Frequency mismatch and the 1/N phase noise of coupled oscillators

N identical oscillators, locked in phase through resistors joining their nodes and driven by independent white noise, each show 1/N of the phase noise of a single oscillator close to the carrier. The word "identical" contains the assumption that they have the same free-running frequency. We find where this assumption enters, drop it for two LC oscillators joined by a resistor, and evaluate the result at 5 GHz. The first correction raises the noise and is quadratic in the mismatch.

1. The model and its conventions

Oscillator j is one circuit node with four elements to ground: a capacitance C, an inductance L_j, a loss conductance G, and an active element that draws the current −G_a·v + b·v³ at node voltage v. We take G_a > G and b > 0. All oscillators share C, G, G_a and b. The inductances may differ, so the free-running angular frequencies are

ω_j = 1/√(L_j·C) = ω₀ + δ_j,

where ω₀ is their mean. A conductance G_jk = G_kj joins nodes j and k.

Write the node voltage as v_j = Re[V_j·exp(iω₀t)]. We assume that the envelope V_j changes slowly, with all rates and offsets small compared with ω₀, and we keep the currents at the carrier frequency. Near resonance, L_j and C together have the admittance 2iC(ω − ω_j), so they draw a current with envelope 2C(dV_j/dt − iδ_j·V_j). The cubic term draws (3/4)b|V_j|²V_j. An uncoupled oscillator therefore settles at the amplitude A₀ given by A₀² = 4(G_a − G)/(3b).

With the normalized envelope z_j = V_j/A₀, Kirchhoff's current law becomes

dz_j/dt = [iδ_j + (γ/2)(1 − |z_j|²)]z_j + Σ_k κ_jk(z_k − z_j) + ξ_j.   (1)

Here γ = (G_a − G)/C is the rate at which an uncoupled oscillator restores its amplitude, and κ_jk = G_jk/(2C) is the coupling rate. The term ξ_j is the envelope of the noise current divided by 2CA₀.

Each node receives its own stationary white Gaussian noise current, with one-sided density S_n = 4k_B·T·F·G. T is the temperature. The noise factor F accounts for the active element and is taken to be independent of amplitude. Near the carrier, the two-sided density S_n/2 of this current equals one quarter of the sum of the two-sided densities of its two quadratures, so each quadrature has the two-sided density S_n. The real and imaginary parts of ξ_j are then independent, each with the two-sided density

D = S_n/(4C²A₀²).

These statistics do not change under a rotation in the complex plane. The components of ξ_j along and across the oscillator's phasor therefore have the density D too.

From here on, all densities are two-sided and per hertz, written as functions of the angular offset Ω. By phase noise ℒ we mean the two-sided density of the phase, which is half the one-sided density. Its value in dBc/Hz is 10·log₁₀(ℒ × 1 Hz). An uncoupled oscillator integrates the component of ξ_j across its phasor, so its phase noise is

ℒ_s = D/Ω².   (2)

D does not contain L_j. Oscillators that differ in inductance thus share one ℒ_s, which serves as the reference throughout.

2. The 1/N result and where equal frequencies enter

Put z_j = a_j·exp(iφ_j). Without the noise, equation (1) splits into

da_j/dt = (γ/2)(1 − a_j²)a_j + Σ_k κ_jk[a_k·cos(φ_k − φ_j) − a_j],   (3)

dφ_j/dt = δ_j + Σ_k κ_jk(a_k/a_j)·sin(φ_k − φ_j).   (4)

Now make the assumption that every δ_j is zero. The state with all a_j = 1 and all phases equal then solves (3) and (4). Linearize about it and restore the oscillators' own noise, leaving out the noise of the coupling resistors for the moment:

dφ_j/dt = −Σ_k Λ_jk·φ_k + n_j.   (5)

The n_j are independent, each with density D. The matrix Λ has the off-diagonal entries −κ_jk, and each diagonal entry is the sum of the coupling rates at that node.

Reciprocity makes Λ symmetric, so it has orthonormal eigenvectors e_m. Its quadratic form is the sum of κ_jk(φ_j − φ_k)² over all links. In a connected network this sum vanishes just when all phases are equal. There is thus one zero eigenvalue, whose eigenvector has all entries 1/√N. The remaining eigenvalues λ₂ ≤ λ₃ ≤ … are positive, and they are the relaxation rates of the relative phases.

An orthonormal change of variables leaves the noise sources independent and of density D. Mode m therefore has the spectrum D/(Ω² + λ_m²), and it contributes to output j with the weight e_mj². Dividing the sum by (2) gives the noise ratio

ρ_j = ℒ_j/ℒ_s = 1/N + Σ_(m≥2) e_mj²·Ω²/(Ω² + λ_m²).   (6)

The weights in the last sum add up to 1 − 1/N, so

1 ≤ N·ρ_j ≤ 1 + (N − 1)Ω²/λ₂².

Each output has 1/N of the single-oscillator phase noise for Ω ≪ λ₂/√(N − 1). In this range every output follows the mean phase, which is driven by the average of N independent sources.

Equal frequencies were used to obtain a locked state with no phase differences. That state does three things for the result.

First, there is no carrier voltage across the coupling resistors. They take no signal power, the amplitudes stay at A₀, and D keeps its single-oscillator value.

Second, the amplitude ratio in (4) multiplies a sine that is zero in the locked state. Amplitude fluctuations therefore drop out of the linear phase equation (5).

Third, the thermal noise current of a coupling resistor enters one node and leaves the other. When the two phasors are parallel, it pushes their phases by equal and opposite amounts. It then cancels from the mean phase, so restoring it leaves the limit 1/N unchanged.

The next three sections follow each of these effects through for a pair with unequal frequencies.

3. The locked state of a mismatched pair

Take N = 2, with δ₁ = δ and δ₂ = −δ. The free-running frequencies differ by Δf = δ/π. The coupling resistor is R_c = 1/G_c, so κ = 1/(2R_c·C). With θ = φ₁ − φ₂, equation (4) reads

dφ₁/dt = δ − κ(a₂/a₁)·sin θ,
dφ₂/dt = −δ + κ(a₁/a₂)·sin θ.   (7)

If the amplitudes were held equal and fixed, the coupling terms would cancel in the sum of these two equations at any θ. A static phase difference by itself thus leaves the averaging intact. The correction has to come through the amplitudes or through the resistor's noise.

We follow the locked state that grows out of the in-phase state as δ rises from zero. It has equal amplitudes, a₁ = a₂ = a, and by (7) it oscillates at the mean frequency ω₀. Setting the time derivatives in (3) and (7) to zero gives

sin θ = x,   a² = 1 − p(1 − cos θ),   (8)

with two dimensionless parameters:

x = δ/κ = 2π·R_c·C·Δf,
p = 2κ/γ = G_c/(G_a − G).

From now on θ denotes this static phase difference, taken between −π/2 and π/2. The parameter x is the mismatch as a fraction of the locking limit Δf_L = 1/(2π·R_c·C). The parameter p compares the coupling conductance with the net conductance that starts the oscillation. We take p ≤ 1, which keeps a² positive for all |x| < 1.

The amplitude in (8) expresses a power balance. The resistor dissipates G_c·A₀²a²(1 − cos θ). The two active elements, after covering the tank losses, supply (G_a − G)·A₀²a²(1 − a²). The amplitude falls until the two are equal.

4. Fluctuations about the locked state

Introduce a common phase ψ, a relative phase χ, a common amplitude change u and a differential amplitude change w:

φ₁ = θ/2 + ψ + χ,   a₁ = a(1 + u + w),
φ₂ = −θ/2 + ψ − χ,   a₂ = a(1 + u − w).

We assume that the noise is weak enough to linearize in χ, u and w. The common phase need not be small, since (3) and (4) contain phase differences alone.

To first order, a₂/a₁ = 1 − 2w, a₁/a₂ = 1 + 2w, and sin(θ + 2χ) = sin θ + 2χ·cos θ. Insert these in (7), expand (3) in the same way, and use (8) to remove the constant terms. Half-sums and half-differences of the resulting equations give

dψ/dt = 2κ·sin θ·w + n_ψ,   (9a)
dχ/dt = −λχ + n_χ,   (9b)
dw/dt = −Γw + n_w,   (9c)
du/dt = −γa²u − 2κ·sin θ·χ + n_u,   (9d)

where the n terms are the noise drives and

λ = 2κ·cos θ,   Γ = γa² + 2κ·cos θ.

The three decay rates λ, Γ and γa² are positive for |x| < 1, so the locked state is stable. The relative phase relaxes more slowly as the mismatch grows, and λ reaches zero at the locking limit.

Equation (9a) contains a term that (5) lacks. In the locked state the resistor pulls the faster oscillator down in frequency and the slower one up. If w is positive, oscillator 1 has the larger amplitude, so it is pulled less and pulls its partner more. Both frequencies then move the same way, and differential amplitude noise becomes common frequency noise.

Next we resolve the noise along and across each phasor. The oscillators' own sources give four independent components of density D. Their half-sums and half-differences, called ν_ψ, ν_χ, ν_w and ν_u, are again independent and have the density D/2 each.

The resistor, at the same temperature T, adds a term +η to equation (1) for oscillator 1 and −η for oscillator 2. Its noise current has the one-sided density 4k_B·T·G_c. Each quadrature of η therefore has the density rD, with

r = G_c/(F·G).

Write η = η_x + iη_y, with the real axis midway between the two phasors. Seen from its own phasor, oscillator 1 receives η·exp(−iθ/2) and oscillator 2 receives −η·exp(iθ/2). The real parts drive the amplitudes and the imaginary parts drive the phases. Both are divided by a, since u, w and the phases measure displacements relative to the length of the phasor. The drives are

n_ψ = [ν_ψ − η_x·sin(θ/2)]/a,
n_χ = [ν_χ + η_y·cos(θ/2)]/a,
n_w = [ν_w + η_x·cos(θ/2)]/a,
n_u = [ν_u + η_y·sin(θ/2)]/a.   (10)

At θ = 0 the resistor drops out of n_ψ, as found in section 2. At other angles the same quadrature η_x drives both ψ and w, so its two contributions must be added before squaring.

5. The spectrum and the first correction

Fourier transform (9a) and (9c), with d/dt replaced by iΩ, and eliminate w:

iΩψ = n_ψ + H·n_w,   H = 2κ·sin θ/(Γ + iΩ).

Inserting (10) gives the density of the common phase,

S_ψ = [D/(2a²Ω²)]·[1 + |H|² + 2r·|H·cos(θ/2) − sin(θ/2)|²].

Equation (9b) gives the density of the relative phase,

S_χ = [D/(2a²)]·[1 + 2r·cos²(θ/2)]/(Ω² + λ²).

The common phase depends on ν_ψ, ν_w and η_x, while the relative phase depends on ν_χ and η_y. They share no source and are uncorrelated. The output phases fluctuate as ψ + χ and ψ − χ, so both have the phase noise S_ψ + S_χ. Dividing by (2),

2ρ = (1/a²)·{1 + |H|² + 2r·|H·cos(θ/2) − sin(θ/2)|² + [1 + 2r·cos²(θ/2)]·Ω²/(Ω² + λ²)}.   (11)

For θ = 0 and r = 0 this reduces to (6) with N = 2 and λ₂ = 2κ.

Close to the carrier, for Ω ≪ λ, the last term in (11) vanishes as Ω². Since Γ exceeds λ, H tends to its zero-offset value h in the same range. The close-in noise ratio ρ₀ is given by

2ρ₀ = {1 + h² + 2r·[h·cos(θ/2) − sin(θ/2)]²}/a²,
h = p·sin θ/(a² + p·cos θ).   (12)

For any nonzero mismatch within the locking range, the numerator exceeds 1 and a² is below 1. Mismatch therefore raises the close-in noise above half the single-oscillator value. We call 10·log₁₀(2ρ₀) the mismatch penalty, in dB.

To find the first correction, expand in x. To leading order,

θ = x,
1/a² = 1 + p·x²/2,
h = p·x/(1 + p),
h·cos(θ/2) − sin(θ/2) = −(x/2)(1 − p)/(1 + p).

Equation (12) is even in θ, because reversing the mismatch just exchanges the two oscillators. Odd powers of x are absent, and

ρ₀ = (1/2)[1 + B·x² + O(x⁴)],   (13)

B = p/2 + p²/(1 + p)² + (r/2)(1 − p)²/(1 + p)².   (14)

The three terms of B correspond, in order, to the three effects listed in section 2.

The term p/2 is loading. The resistor takes signal power and the amplitude falls, so the same noise current moves the phase further.

The term p²/(1 + p)² is amplitude-to-phase conversion by the coupling. It arises although the frequency of an uncoupled oscillator in (1) does not depend on its amplitude.

The term in r is the resistor's own noise. It reaches the common phase directly, because the phasors are no longer parallel, and also through w. The two paths have opposite signs, and at this order they cancel when p = 1.

If the amplitude control is made very stiff at fixed coupling and noise, p tends to zero and B tends to r/2. The first two terms disappear in this limit, and the resistor's noise remains.

6. The size of the correction at 5 GHz

Take a mean frequency of 5 GHz and a temperature of 300 K. The following are assumed parameters of a model circuit, and all the numbers below belong to that model:

tank capacitance C = 1 pF,
tank quality factor Q = ω₀C/G = 15,
start-up ratio G_a/G = 2,
noise factor F = 2,
uncoupled amplitude A₀ = 0.5 V,
coupling resistor R_c = 1000 Ω,
frequency mismatch Δf = 50 MHz, which is 1.0% of the carrier.

The tank's loss resistance is 1/G = 477 Ω. The rates are γ/2π = 333 MHz and κ/2π = 79.6 MHz, and the locking limit is Δf_L = 159 MHz. The dimensionless parameters are p = 0.477, r = 0.239 and x = 0.314.

By (8), the pair locks with a phase difference of 18.3° and an amplitude a = 0.988. The relative phase relaxes at λ/2π = 151 MHz. The fastest rate, Γ, is 0.095 times ω₀.

The three terms of (14) are

loading: 0.239,
amplitude-to-phase conversion: 0.104,
resistor noise: 0.0149.

Loading is the largest and resistor noise the smallest. Their sum is B = 0.358, so the first correction is B·x² = 3.53%, a penalty of 0.151 dB. The closed form (12) gives 3.76%, or 0.160 dB. Coupling the two oscillators then lowers the close-in phase noise by 2.85 dB, compared with 3.01 dB for a matched pair.

At an offset of 1 MHz, equations (2) and (11) give

one oscillator alone: -117.55 dBc/Hz,
matched pair: -120.56 dBc/Hz,
mismatched pair: -120.40 dBc/Hz.

At this offset, (11) exceeds its close-in limit (12) by the fraction 6.3 × 10⁻⁵. That is less than a hundredth of the mismatch correction, so the mismatch dominates the departure from one half.

The table repeats the calculation for several assumed mismatches, with the other parameters unchanged. The penalties are those of the first correction (13) and of the closed form (12).

Δf (MHz) | θ (degrees) | λ/2π (MHz) | penalty by (13) (dB) | penalty by (12) (dB)
25 | 9.0 | 157 | 0.038 | 0.039
50 | 18.3 | 151 | 0.151 | 0.160
100 | 38.9 | 124 | 0.574 | 0.748
150 | 70.5 | 53.2 | 1.199 | 2.785

The first correction underestimates the penalty in every row. It is within a tenth of the closed-form value in the first two rows, and it gives less than half of that value in the last. At 150 MHz the pair still has a stable locked state, yet its advantage over one oscillator has shrunk to 0.23 dB. Being locked is therefore not sufficient for the factor of one half.

The closed-form penalty follows the first correction at small mismatch, then climbs steeply away from it and passes 3.01 dB shortly before the locking limit, so that the pair, though still locked, becomes noisier than one oscillator alone. The plot shows the penalties by (12) and (13) against Δf, up to just below Δf_L = 159 MHz, with R_c = 1000 Ω, p = 0.477 and r = 0.239 held fixed.

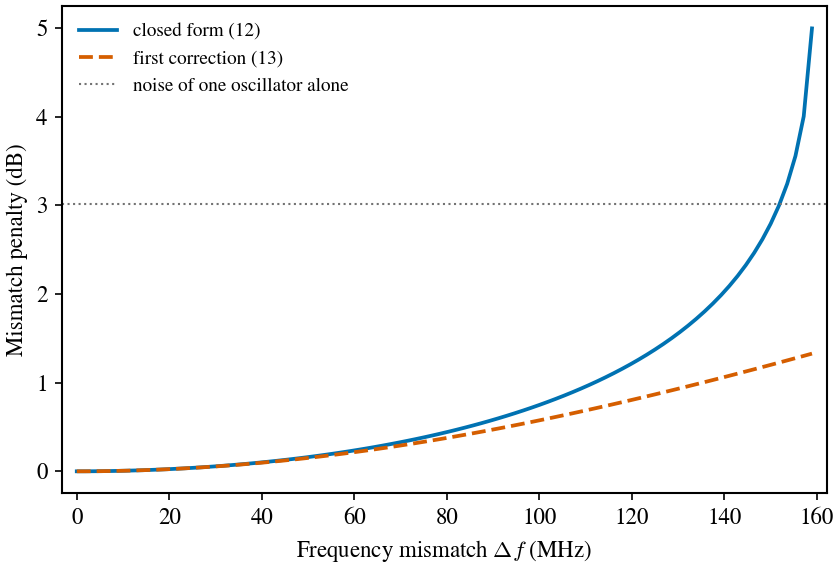

We can check the linearization in the relative phase for that last row. Integrating S_χ over all offsets, with the measure dΩ/2π, gives the variance D[1 + 2r·cos²(θ/2)]/(4a²λ). The phase difference fluctuates by 2χ, whose rms value is 0.63 mrad. This is less than a hundredth of the 0.34 rad that separates θ from π/2.

7. Consequences for matching and coupling

Equation (12) turns a noise budget into a matching requirement. For an allowed penalty of 0.5 dB, the model pair tolerates a mismatch of 84.5 MHz, which is 53% of its locking limit. The first correction alone would allow 92.9 MHz.

The coupling resistor enters x, p and r together. To see its net effect at a fixed mismatch, write x = 2δ/(γp) and r = r₁·p, where r₁ = (G_a − G)/(F·G) does not depend on the resistor. The first correction becomes

B·x² = (2δ/γ)²·[1/(2p) + 1/(1 + p)² + (r₁/(2p))(1 − p)²/(1 + p)²].   (15)

Each term in the bracket falls as p rises from 0 to 1. In this range a smaller resistor lowers the correction, although it injects more noise current and conducts more for a given voltage across it, because it also reduces the phase difference. For p ≪ 1, with x still small, (15) tends to (2δ/γ)²(1 + r₁)/(2p), which is proportional to R_c·Δf².

At the mismatch of 50 MHz, the closed form (12) gives a penalty of 0.356 dB for an assumed R_c of 2000 Ω, 0.160 dB for 1000 Ω, and 0.078 dB for an assumed 500 Ω.

These results rest on slowly varying envelopes, a memoryless cubic active element, purely resistive coupling, and oscillators that differ in inductance alone. The noise is white, stationary, independent between the sources, and weak enough for linearization. Under these premises (11) holds for |x| < 1 and p ≤ 1, equation (12) requires Ω ≪ λ as well, and the first correction (13) requires x² ≪ 1 in addition.